\paragraph{Question.} Model a spin $S=1$ in a cubic metal by isotropic antiferromagnetic exchange with an orbital triplet of conduction electrons, $K=3$ channels. Assume $SU(K)$ channel symmetry, particle--hole symmetry and equal $g$ factors; set $\hbar=k_B=1$. How do the leading low-temperature impurity heat capacity $C$, susceptibility $\chi$ and resistivity $\rho_0+\delta\rho$ respond when (a) $T$ is halved, (b) $S$ becomes $1/2$, (c) a channel is added, (d) one is removed?

\paragraph{Where $\Delta$ comes from.} For $2S\le K$, fusing twice with the impurity spin in $SU(2)_K$ produces boundary fields of spin $j=0,1,\dots,\min(2S,K-2S)$ and dimension $j(j+1)/(K+2)$. A vector field $\vec\phi$ therefore appears for overscreening, $K>2S$, with
\begin{equation}
\Delta=\frac{2}{K+2}.
\end{equation}
Rotation symmetry forbids adding $\vec\phi$ itself. Take as leading perturbation $\lambda O$, where the singlet $O\propto\vec J_{-1}\cdot\vec\phi$, formed with the spin current $\vec J$, has dimension $1+\Delta$.

\paragraph{Why $2\Delta$, and why logarithms.} Since $\langle O\rangle=0$, the free energy starts at second order. Integrating $\langle O(\tau)O(0)\rangle=(\pi T/\sin\pi T\tau)^{2+2\Delta}$ by parts, with short-time cutoff $\tau_0$ and $\epsilon=\pi T\tau_0\ll1$, gives
\begin{equation}
\delta F=-\frac{\lambda^2(\pi T)^{1+2\Delta}}{1+2\Delta}
\left[\frac{\cos\epsilon}{\sin^{1+2\Delta}\epsilon}+2\Delta I\right],\qquad
I=\int_\epsilon^{\pi/2}\frac{dx}{\sin^{2\Delta}x}.
\end{equation}
The first term contributes a series in $T^2$. A Zeeman field $h$ shifts $\vec J$ and adds a perturbation proportional to $\lambda h\phi^z$, whose second order gives $\chi\propto\lambda^2T^{2\Delta-1}I$. For $K>2$, $I$ converges as $\epsilon\to0$, so
\begin{equation}
C=-T\,\partial_T^2\delta F\propto T^{2\Delta},\qquad \chi\propto T^{2\Delta-1}.
\end{equation}
For $K=2$, $S=1/2$, instead $I\simeq\ln(2/\epsilon)$, giving $C\propto T\ln(1/T\tau_0)$ and $\chi\propto\ln(1/T\tau_0)$. The electron self-energy responds at first order, so dimensional analysis gives $\delta\rho\propto\lambda T^\Delta$, which changes sign with $\lambda$.

\paragraph{Where the cosines come from.} Put $\theta=\pi/(K+2)$. The modular matrix is $M_{jj'}\propto\sin[(2j+1)(2j'+1)\theta]$. Cardy's formula for the spin-$1/2$ electron gives the one-particle S-matrix at $T=0$,
\begin{equation}
s=\frac{M_{S,1/2}/M_{S,0}}{M_{0,1/2}/M_{0,0}}=\frac{\cos[(2S+1)\theta]}{\cos\theta},
\end{equation}
which vanishes for $K=2$, $S=1/2$. Assume dilute impurities and a transport rate proportional to the total cross section. The optical theorem then gives $\rho_0=\rho_u(1-s)/2$, with $\rho_u$ the value at $s=-1$.

\paragraph{Prediction by reasoning.} Initially $\Delta=2/5$, and the angle $(2S+1)\theta=3\pi/5$ exceeds $\pi/2$, so $s<0$.

(a) Since $0<\Delta<1/2$, cooling lowers $C$ and $|\delta\rho|$ but raises $\chi$.

(b) The exponents stay, because $\Delta$ does not contain $S$. The angle is reflected about $\pi/2$, so $s$ changes sign and $\rho_0/\rho_u$ falls.

(c) A smaller $\Delta$ makes $\chi$ diverge faster, while $C$ and $\delta\rho$ vanish more slowly. The angle reaches $\pi/2$, so $s=0$ and $\rho_0/\rho_u$ falls.

(d) Now $K=2S$: fusion removes $\vec\phi$, and with it the logarithms that $K=2$ would suggest. The angle is $\pi-\theta$, so $s=-1$ and $\rho_0/\rho_u$ rises.

Following the angle $(2S+1)\theta$ in $\rho_0/\rho_u=(1-s)/2$ gives the plotted curves for $S=1$ and $S=1/2$, on which only integer $K$ is physical. For $S=1$ the resistivity falls from the unitary limit at $K=2$, case (d), through the initial model at $K=3$, case (a), to $\rho_u/2$ at $K=4$, case (c). Case (b), on the $S=1/2$ curve, is the mirror image of (a) in the line $s=0$.

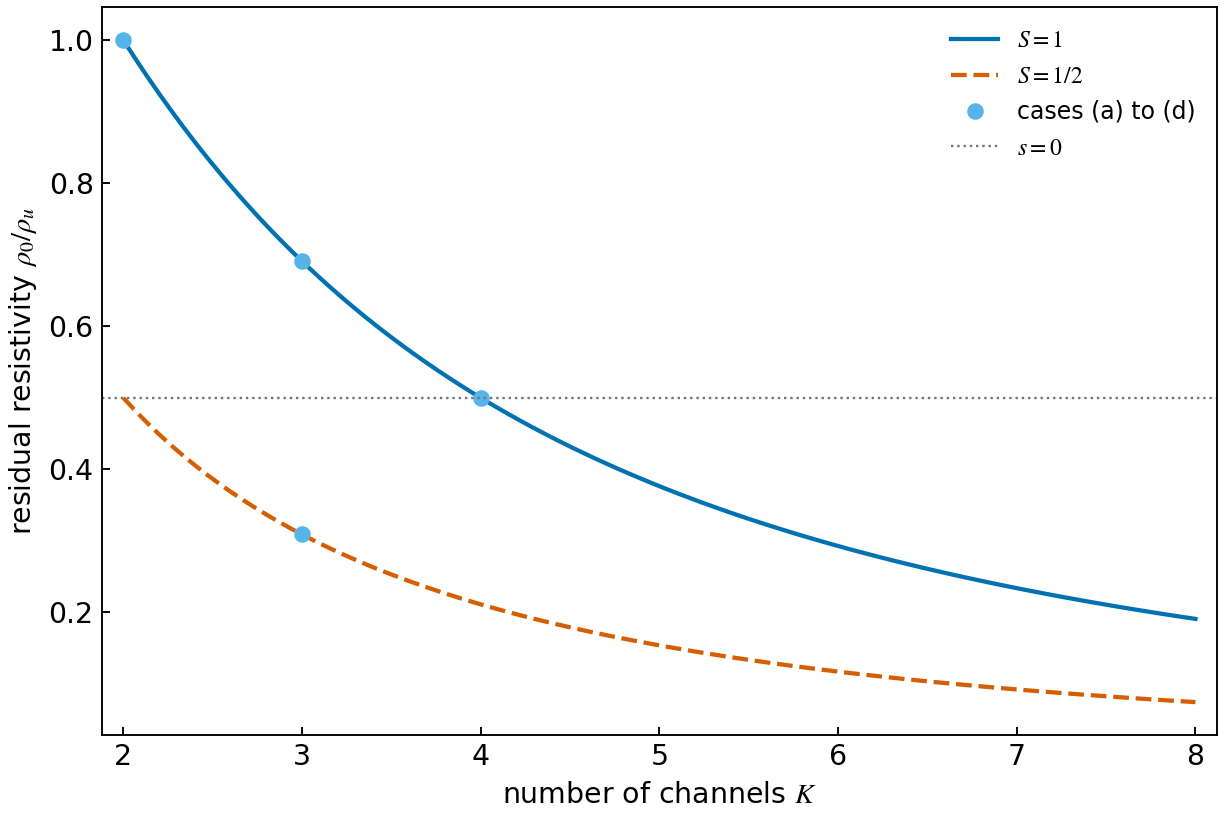

\paragraph{Calculation.} Halving $T$ multiplies $C$, $\chi$ and $\delta\rho$ by $2^{-2\Delta}$, $2^{1-2\Delta}$ and $2^{-\Delta}$, listed in the last three columns. The percentages are changes of $\rho_0/\rho_u$ from the initial model, row (a).
\begin{equation}
\begin{array}{c|ccc|ccc|ccc}
 & K & S & \Delta & s & \rho_0/\rho_u & \mbox{change} & C & \chi & \delta\rho\\ \hline
\mbox{(a)} & 3 & 1 & 2/5 & -0.382 & 0.691 & \mbox{--} & 0.574 & 1.15 & 0.758\\
\mbox{(b)} & 3 & 1/2 & 2/5 & 0.382 & 0.309 & -55.3\,\% & 0.574 & 1.15 & 0.758\\
\mbox{(c)} & 4 & 1 & 1/3 & 0 & 1/2 & -27.6\,\% & 0.630 & 1.26 & 0.794\\
\mbox{(d)} & 2 & 1 & \mbox{--} & -1 & 1 & +44.7\,\% & \mbox{--} & \mbox{--} & \mbox{--}
\end{array}
\end{equation}